# Inferring width roughness from the resistance spread of copper lines

## Question

I have copper lines of mean width $w=$ 20 nm and length $L=$ 1000 nm, and I want the roughness of their width from electrical data alone. My model is

- constant thickness $h$ and local resistivity $\rho(w)=\rho_0(1+c/w)$, with $c$ a length;
- width $w+\delta w(x)$, where $\delta w$ has zero mean and $\langle\delta w(x)\,\delta w(y)\rangle=s^2e^{-|x-y|/\xi}$, with the same $s$ and $\xi$ in every rough line.

One batch gives the spread of the full-length resistance. A second, independent batch gives the spread for a section of length $\ell=$ 40 nm between ideal voltage taps, one section per line. Two smooth reference lines, of widths $w$ and $W=$ 40 nm, share the same length, $h$, $\rho_0$ and $c$.

The readings are made up for this exercise and rounded as data are. The errors are independent standard errors and include the rounding.

| Quantity | Reading | Error |
|---|---|---|
| Standard deviation of $R$ over its mean, length $L$: $\sigma_L$ | 1.48 % | 0.02 % |
| The same for length $\ell$: $\sigma_\ell$ | 5.65 % | 0.09 % |
| Smooth line of width $w$: $R_w$ | 42.5 Ω | 0.1 Ω |
| Smooth line of width $W$: $R_W$ | 15.9 Ω | 0.1 Ω |

What are $c$, $\xi$ and $s$, and how do the errors carry through? I take all lengths and mean widths as exact.

## Answer

The smooth lines give $c$, the ratio of the two spreads gives $\xi$, and the size of either spread then gives $s$.

### From width to resistance

The resistance per length is $r(w)=\rho_0(w+c)/(hw^2)$. Its logarithmic derivative is

$$\frac{1}{r}\frac{dr}{dw}=-\frac{w+2c}{w(w+c)}.$$

To first order in $\delta w/w$, a line of length $L$ therefore has

$$\frac{\delta R}{R}=-\frac{K}{wL}\int_0^L\delta w(x)\,dx,\qquad K=\frac{w+2c}{w+c}.$$

Squaring and averaging leaves a double integral over the autocorrelation. With $t=|x-y|$,

$$\int_0^L\!\!\int_0^L e^{-|x-y|/\xi}\,dx\,dy=2\int_0^L(L-t)e^{-t/\xi}\,dt=2\xi L-2\xi^2\left(1-e^{-L/\xi}\right).$$

Hence, to leading order,

$$\sigma_L^2=\frac{\mathrm{Var}(R)}{R^2}=K^2\frac{s^2}{w^2}F(L/\xi),$$

$$F(L/\xi)=\frac{2\xi}{L}\left[1-\frac{\xi}{L}\left(1-e^{-L/\xi}\right)\right].$$

With $u=L/\xi$ this is $F(u)=2(u-1+e^{-u})/u^2$. The tapped section obeys the same law with $\ell$ in place of $L$.

### Step 1: $c$ from the smooth lines

The ratio $q=R_w/R_W$ is free of $\rho_0$, $h$ and the length:

$$q=\frac{W^2(w+c)}{w^2(W+c)}\quad\Rightarrow\quad c=\frac{wW(qw-W)}{W^2-qw^2}.$$

The readings give $q=$ 2.67, so $c=$ 20.3 nm and $K=$ 1.50.

### Step 2: $\xi$ from the ratio of spreads

Both $K$ and $s$ cancel in

$$Q=\frac{\sigma_L^2}{\sigma_\ell^2}=\frac{F(L/\xi)}{F(\ell/\xi)}.$$

To see that this has one solution, define

$$p(u)=-\frac{d\ln F}{d\ln u}=2-\frac{u(1-e^{-u})}{u-1+e^{-u}}.$$

Differentiation gives

$$p'(u)=\frac{(1-e^{-u})^2-u^2e^{-u}}{(u-1+e^{-u})^2}=\frac{e^{-u}\left[4\sinh^2(u/2)-u^2\right]}{(u-1+e^{-u})^2}>0,$$

because $\sinh(u/2)>u/2$ for $u>0$. Since $L>\ell$,

$$\frac{d\ln Q}{d\ln\xi}=p(L/\xi)-p(\ell/\xi)>0.$$

So $Q$ rises steadily with $\xi$, from $\ell/L$ as $\xi\to0$ to 1 as $\xi\to\infty$. The measured $Q=$ 0.0686 lies between these limits, and solving numerically gives $\xi=$ 19.7 nm.

### Step 3: $s$ from the size of the spread

$$s=\frac{w\,\sigma_L}{K\sqrt{F(L/\xi)}}=$$

1.00 nm.

### How the errors carry through

Let $\epsilon_L=\delta\sigma_L/\sigma_L$ and $\epsilon_\ell=\delta\sigma_\ell/\sigma_\ell$, and write $p_L=p(L/\xi)=$ 0.980 and $p_\ell=p(\ell/\xi)=$ 0.481. Linearising the three steps gives

$$\delta c=\frac{(w+c)(W+c)}{W-w}\left(\frac{\delta R_w}{R_w}-\frac{\delta R_W}{R_W}\right),$$

$$\frac{\delta\xi}{\xi}=\frac{2(\epsilon_L-\epsilon_\ell)}{p_L-p_\ell},$$

$$\frac{\delta s}{s}=\frac{p_L\epsilon_\ell-p_\ell\epsilon_L}{p_L-p_\ell}-\frac{w\,\delta c}{(w+c)(w+2c)}.$$

The last term comes from $\delta\ln K$. The four reading errors are independent, so their contributions add in quadrature:

| Parameter | Value | Standard error |
|---|---|---|
| $c$ | 20.3 nm | 0.8 nm |
| $\xi$ | 19.7 nm | 1.7 nm |
| $s$ | 1.00 nm | 0.03 nm |

The small denominator $p_L-p_\ell=$ 0.499 amplifies the errors of the spreads. Each spread error enters $\xi$ and $s$ with opposite signs, so the inferred $\xi$ and $s$ are anticorrelated: an overestimated correlation length tends to come with an underestimated roughness amplitude.

The full-length spread alone could not separate them. For $\xi\ll L$, $F(L/\xi)\to2\xi/L$, and $\sigma_L$ then fixes the product $s^2\xi$ once $K$ is known. The short section supplies the second equation.

The two curves cross once, at $\xi=$ 19.7 nm and $s=$ 1.00 nm. Each gives the amplitude $s$ that one measured spread requires at a given $\xi$: $\sigma_L=$ 1.48 % for $L=$ 1000 nm, or $\sigma_\ell=$ 5.65 % for $\ell=$ 40 nm, with $w=$ 20 nm and $K=$ 1.50 held fixed. Both fall as $\xi$ grows, but the full-length curve is steeper at the crossing, and this difference in slope is what separates $\xi$ from $s$.

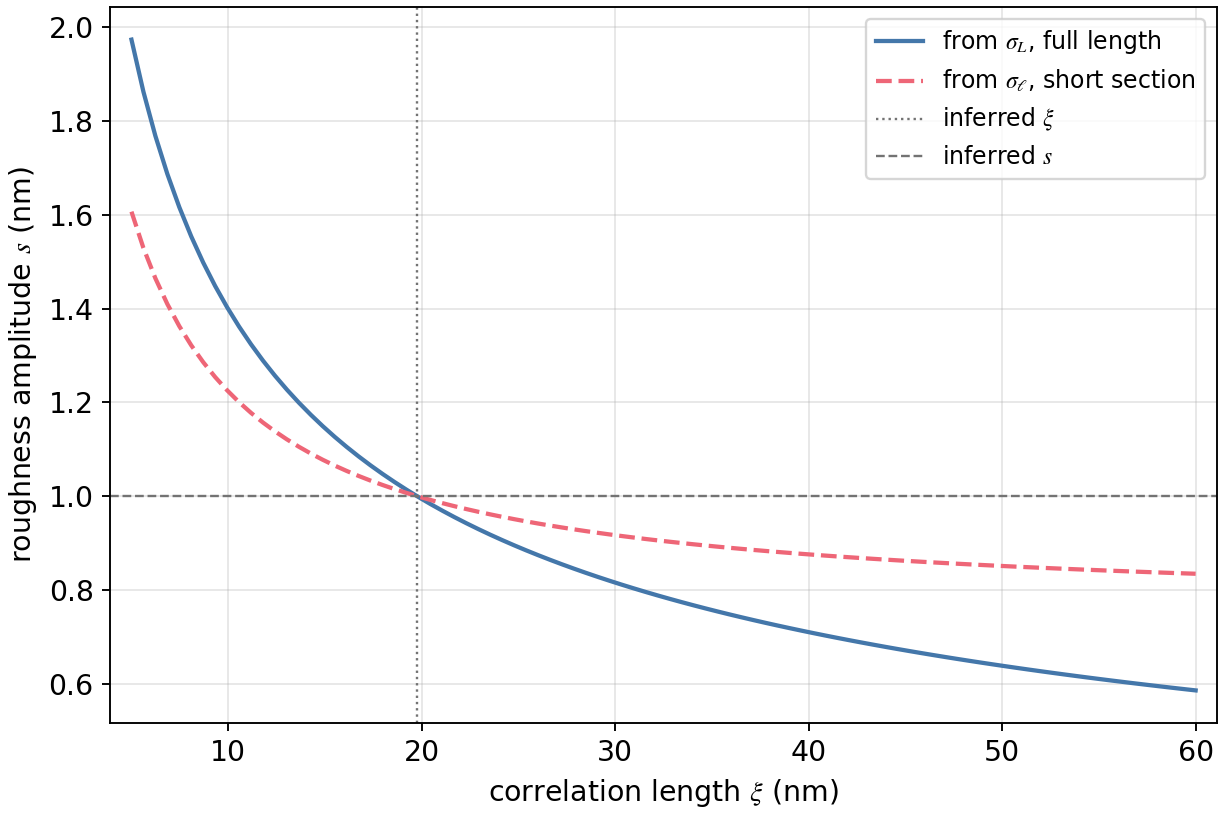

